Forces and spurious minima from a Gaussian core–core term: a wrong attempt and its repair

The attempt in section 2 is wrong. It multiplies the Gaussian correction of an MNDO-type core–core energy by the screened interaction γ, where the factor 1/R belongs. As a result it underestimates the force of the correction and misses a minimum in the energy of a model pair of N₂ molecules. Its equations carry the letter W.

1. Conventions and model

In methods of the MNDO type (modified neglect of diatomic overlap), to which PM6 belongs, an atom is divided into valence electrons and a core. The core consists of the nucleus and the inner shells. Its charge is Z times the elementary charge q, with Z = 5 for nitrogen. The letter e denotes Euler's number throughout.

Let R be the distance between atoms A and B. The force belonging to an energy E(R) is F = −dE/dR, so a positive force pushes the atoms apart and a negative force pulls them together.

The interaction of two spherical charge distributions on A and B is described by

γ(R) = 1/√(R² + d²),  d = ρ_A + ρ_B.  (1)

In this convention γ is an inverse length. The corresponding energy is kγ, with k = q²/(4πε₀) = 14.4 eV·Å. The lengths ρ_A and ρ_B keep that energy finite at R = 0, where it equals k/(2ρ) for like atoms. The basic core–core repulsion is

Z_A Z_B k γ(R) [1 + s(R)],  (2)

where s(R) is a short-ranged function whose form is not needed here.

PM6 adds a Gaussian correction to this repulsion. The correction is specified by a centre c, a width parameter b > 0 and an amplitude a. The amplitude has the dimension of energy times length, and it is normalised so that the correction contributes the energy Z_A Z_B a/c at R = c. For two like atoms each atom supplies the same Gaussian, and a stands for the sum of the two amplitudes. We abbreviate

G(R) = exp[−b(R − c)²],  K = Z_A Z_B a,  σ = 1/√(2b).  (3)

The length σ is the standard deviation of the Gaussian. The total energy is split as

E(R) = U(R) + E_G(R),  (4)

where E_G is the correction and U is everything else, including the electronic energy and the repulsion (2). The correction depends on the nuclear positions and does not enter the electronic equations, so changing it leaves U unchanged. A stationary point of E is called spurious when it lies in an interval in which U has none.

The model consists of two rigid molecules of the process gas N₂, placed end to end on a common axis. R is the distance between the two facing atoms. All the following parameters are assumed. They are not the published PM6 values, and the results belong to this model of PM6 form.

• Centre, placed at the model's van der Waals contact distance: c = 3.0 Å
• Width parameter: b = 5 Å⁻²
• Amplitude: a = −2 meV·Å
• Screening length of each atom: ρ = 0.7 Å
• Bond length: L = 1.1 Å

These give K = −50 meV·Å, σ = 0.316 Å and d = 1.40 Å. Since a is negative, the correction is a dip in the energy, and its outer flank attracts.

We examine the window from R = c to R = c + 3σ = 3.95 Å. In it the remaining energy is assumed to be repulsive with a constant slope,

dU/dR = −S,  S = 30 meV/Å.  (5)

This slope is chosen close to the threshold for a spurious minimum, so that the slip changes the verdict. Sections 2 to 5 keep the Gaussian of the facing atoms, and section 6 adds those of the other three intermolecular atom pairs. The question is whether the total energy has a minimum in the window.

2. The wrong attempt

Step 1. The basic repulsion (2) has the form Z_A Z_B γ times a bracket. The attempt treats the Gaussian as one more entry in that bracket and writes Z_A Z_B γ [k(1 + s) + aG]. The correction is then

E_w(R) = K γ(R) G(R).  (W1, wrong)

Step 2. The derivatives needed are dγ/dR = −Rγ³ and dG/dR = −2b(R − c)G. The product rule gives

F_w(R) = K γ [2b(R − c) + Rγ²] G.  (W2, wrong)

Step 3. For σ ≪ c, replace the prefactor γ by its value at the centre and drop the term Rγ², which came from differentiating it. With x = R − c, the force becomes Kγ(c) times 2bx exp(−bx²). The derivative of this last function is 2b(1 − 2bx²) exp(−bx²), which vanishes at x = ±σ. The function there has the values ±√(2b/e). The extremal force therefore has the magnitude

F_w0 = |K| √(2b/e) / √(c² + d²).  (W3, wrong)

For the model, F_w0 = 28.97 meV/Å. A numerical search of (W2) over the window, with the prefactor left free to vary, finds the strongest attraction to be 29.00 meV/Å, at R = 3.290 Å.

Step 4. The total force is S + F_w. The strongest attraction is weaker than S, so throughout the window

S + F_w(R) ≥ 1.00 meV/Å > 0.  (W4, wrong)

The wrong answer is that the molecules repel each other at every distance in the window, and that the correction creates no minimum there.

3. The symptom

Two checks fail to expose the slip. A dimensional check passes, because γ and 1/R are both inverse lengths. A finite-difference check of the force against the energy also passes, because (W2) is the correct derivative of (W1). A useful check has to compare the result with the specification of the correction in section 1.

The first symptom is a parameter that should be absent. The correction is specified by a, b and c, together with the core charges. Formula (W3) also contains d, and hence the screening length ρ, which belongs to the interaction (1). Holding a, b and c fixed and trying two other values of ρ gives:

• ρ = 0.5 Å: F_w0 = 30.33 meV/Å
• ρ = 0.7 Å: F_w0 = 28.97 meV/Å
• ρ = 0.9 Å: F_w0 = 27.41 meV/Å

The force attributed to the correction changes although none of its parameters has changed.

The second symptom is a failed work balance. The correction vanishes at infinite separation, so the integral of its force from c to infinity must return its energy at c:

∫ F dR (from c to ∞) = E_G(c) = K/c.  (6)

For the model the required value is K/c = -16.67 meV. Integrating (W2) instead gives

∫ F_w dR (from c to ∞) = K/√(c² + d²) = -15.10 meV.

The discrepancy also identifies its source. Let r be the ratio of the value found to the value required. Then

r = c/√(c² + d²),  so that  d = c √(1/r² − 1).  (7)

The two energies give r = 0.9062, and (7) turns this into d = 1.40 Å. That is the sum of the two screening lengths, so the screened interaction has entered a term in which it has no place.

4. The faulty line

The faulty line is (W1). Steps 2 to 4 follow from it by valid algebra and inherit its error. In the PM6 core–core function the Gaussian stands outside the bracket of (2), with a prefactor of its own:

Z_A Z_B k γ(R) [1 + s(R)] + (Z_A Z_B/R) a exp[−b(R − c)²].

The factor 1/R is part of the definition of the correction, and the value of a refers to that definition. At R = c the second term equals Z_A Z_B a/c, as (6) requires.

At any distance the wrong correction differs from the defined one by the factor

Rγ(R) = (1 + d²/R²)^(−1/2) = 1 − d²/(2R²) + O(d⁴/R⁴).  (8)

This factor tends to 1 at large R, but the deviation falls as an inverse square. For the deviation to be below 1 % with the model's d, the distance must exceed 9.8 Å. The Gaussian is centred at 3.0 Å, well inside that distance.

5. The mended derivation

The force

Start from the defined correction,

E_G(R) = (K/R) G(R).  (9)

The product rule gives

F_G(R) = (K/R) [2b(R − c) + 1/R] G(R).  (10)

The first term in the bracket comes from the slope of the Gaussian, and the second from the slope of 1/R. The screening length does not appear, and the integral of (10) from c to infinity is K/c. Both symptoms are gone.

Introduce the scaled displacement u = (R − c)/σ and the relative width ε = σ/c. Then R = c(1 + εu), 2b(R − c) = u/σ and G = exp(−u²/2). Equation (10) becomes

F_G = [K/(cσ)] f(u),

f(u) = [u/(1 + εu) + ε/(1 + εu)²] exp(−u²/2).  (11)

The extremal forces

Take ε ≪ 1 and u of order 1, which confines the discussion to the two flanks of the Gaussian. At lowest order f = u exp(−u²/2). Its derivative, (1 − u²) exp(−u²/2), vanishes at u = ±1, where f = ±1/√e. Since 1/σ = √(2b), the two extremal forces have the magnitude

F₀ = Z_A Z_B |a| √(2b/e) / c,  at R ≈ c ± 1/√(2b).  (12)

On the outer flank the force has the sign of a, and on the inner flank it has the opposite sign. Equation (12) can also be written F₀ = |E_G(c)|/(σ√e). At a fixed depth of the dip, halving its width therefore doubles the force.

The accuracy of (12) follows from expanding (11) in ε:

f = [u + ε(1 − u²) + ε²(u³ − 2u) + O(ε³)] exp(−u²/2).

Through first order the derivative is

df/du = [1 − u² + ε(u³ − 3u)] exp(−u²/2).

Put u = ±1 + δ. To first order in δ and ε the bracket is ∓2(δ + ε), which vanishes for δ = −ε. Both extrema thus move inward by the same distance:

R_± ≈ c ± σ − σ²/c.  (13)

Now insert u = ±1 − ε into the expansion of f. In units of ±1/√e, its three terms contribute 1 − ε², 2ε² and −ε² through second order. The corrections cancel. The magnitude (12) therefore has a relative error of order ε³, although the positions c ± σ are off by εσ.

In the model ε = 0.105, and (12) gives F₀ = 31.97 meV/Å. Locating the extrema of (10) numerically gives:

• Outer flank: an attraction of 31.99 meV/Å at R = 3.284 Å, where (13) predicts 3.283 Å
• Inner flank: a repulsion of 31.93 meV/Å at R = 2.648 Å, where (13) predicts 2.650 Å

The condition for a spurious minimum

The total force is F = −dU/dR + F_G. Consider an interval in which dU/dR is continuous and keeps one sign, and suppose that the total force has the sign of −dU/dR at both ends. If F_G opposes −dU/dR and exceeds it in magnitude at some interior point, the total force has the opposite sign at that point. By the intermediate value theorem it then passes through zero on either side.

Where the force changes from positive to negative with increasing R, the energy has a minimum. Where it changes from negative to positive, the energy has a maximum. The spurious minimum thus comes with a spurious maximum, which forms the barrier around it on one side.

Applying this argument at the extremum of the opposing flank gives, to the accuracy of (12), the condition

Z_A Z_B |a| √(2b/e) / c > |dU/dR| at that extremum.  (14)

For a repulsive U the opposing flank is the outer one if a < 0 and the inner one if a > 0. For an attractive U the two are interchanged.

When the slope of U varies, (14) is a sufficient condition under the stated premises. When the slope is constant, as in (5), it is also necessary, because no point on the flank offers a larger opposing force than the extremum. The threshold amplitude is then

|a|_crit = S c √(e/(2b)) / (Z_A Z_B).  (15)

For the model, |a|_crit = 1.88 meV·Å. The assumed magnitude of 2 meV·Å exceeds it. The total force is positive at both ends of the window, with 24.4 meV/Å at R = c and 28.6 meV/Å at R = c + 3σ. At the outer extremum it is -1.99 meV/Å. The window therefore contains a spurious minimum and a spurious maximum.

Positions and barrier

Near the threshold, the two stationary points lie close to the outer extremum R₊. At u = 1 the function u exp(−u²/2) has a second derivative equal to −2 times its value. With t = (R − R₊)/σ, and to lowest order in ε, the total force near R₊ is therefore

F ≈ S − F₀(1 − t²) = F₀(t² − t₀²),  t₀ = √(1 − S/F₀).

For t₀ ≪ 1 its zeros give

R_min ≈ R₊ − σt₀,  R_max ≈ R₊ + σt₀.  (16)

The barrier ΔE = E(R_max) − E(R_min) is minus the integral of the force between these points. The integral of t₀² − t² from −t₀ to t₀ is (4/3)t₀³, so

ΔE ≈ (4/3) σ F₀ (1 − S/F₀)^(3/2).  (17)

The barrier grows from zero with the 3/2 power of the excess force.

For the model t₀ = 0.248. Equations (13), (16) and (17) give R_min ≈ 3.204 Å, R_max ≈ 3.361 Å and ΔE ≈ 0.206 meV. Solving S + F_G = 0 numerically with the full force (10) gives R_min = 3.208 Å, R_max = 3.368 Å and ΔE = 0.211 meV.

The mended answer is that the model has a spurious minimum at 3.21 Å. A downhill relaxation of R in small steps, started anywhere between c and R_max, ends in this minimum, although U is repulsive throughout the window.

6. The size of the error

Energy and force

Dividing (W3) by (12) gives the same ratio as the work balance:

F_w0/F₀ = c/√(c² + d²) = r = 0.9062.  (18)

The attempt makes both the energy at the centre and the extremal force too small in magnitude by 9.4 %. The numerically located extrema of (W2) and (10) have the ratio 0.9065. In absolute terms the dip is too shallow by 1.56 meV at R = c, and the strongest attraction is too weak by 2.99 meV/Å. The ratio (18) depends on d/c and contains neither a nor b, so reducing the amplitude does not reduce the relative error.

The total force across the window, in meV/Å, compares as follows:

• R = c = 3.00 Å: wrong 25.87, mended 24.44
• R = c + σ/2 = 3.16 Å: wrong 6.42, mended 3.48
• R = c + σ = 3.32 Å: wrong 1.20, mended -1.68
• R = c + 3σ/2 = 3.47 Å: wrong 8.37, mended 6.49
• R = c + 3σ = 3.95 Å: wrong 28.71, mended 28.63

At R = c + σ the two total forces have opposite signs. The total force there is a difference of two nearly equal terms, and the error in one of them is larger than the difference.

The total force is plotted against R on the outer flank of the Gaussian, from the mended force (10) and from the wrong force (W2), with S = 30 meV/Å, a = −2 meV·Å and the other parameters of section 1. The mended curve falls to -1.99 meV/Å and crosses zero twice, at the spurious minimum R_min = 3.208 Å and at the spurious maximum R_max = 3.368 Å. The wrong curve has nearly the same shape but turns back at 1.00 meV/Å, so it misses both stationary points.

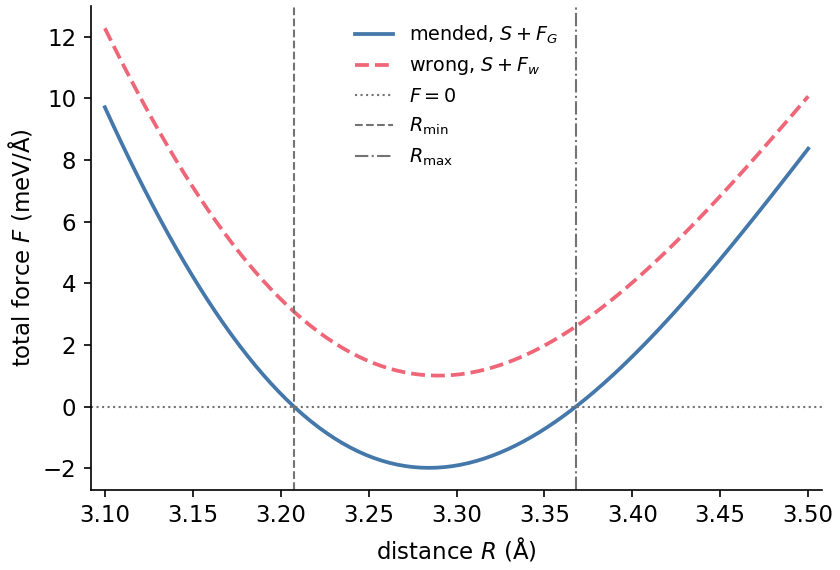

The verdict

The attempt replaces c in (15) by √(c² + d²). It puts the threshold amplitude at 2.07 meV·Å instead of 1.88 meV·Å, which is too high by 10.4 %. At the assumed slope, it misses the minimum for amplitudes between these two magnitudes. At the assumed amplitude, it misses the minimum for slopes S between 29.0 and 32.0 meV/Å. For steeper slopes neither treatment has a minimum in the window.

The other three atom pairs

In the collinear dimer two atom pairs lie at the distance R + L and one at R + 2L. All these distances change at the same rate as R, so the force of the four Gaussians together is

F_G(R) + 2F_G(R + L) + F_G(R + 2L).

With this sum the strongest attraction in the window is 32.01 meV/Å, and the minimum lies at 3.206 Å. The corresponding sum of wrong forces (W2) reaches 29.02 meV/Å, which is still below S. Both verdicts stand when all four pairs are included.

The same slip with γ in energy units

If γ is taken to mean the energy kγ in eV, and the numerical value of a in eV·Å is inserted as a pure number, (W1) acquires the further factor k/(1 eV·Å) = 14.4. The extremal force then comes out as 417 meV/Å, or 13.0 times the value (12). The threshold amplitude is too low by the same factor, so this form of the slip predicts minima for amplitudes at which the model has none. The work balance (6) exposes it as well, returning −217 meV in place of the required −16.7 meV.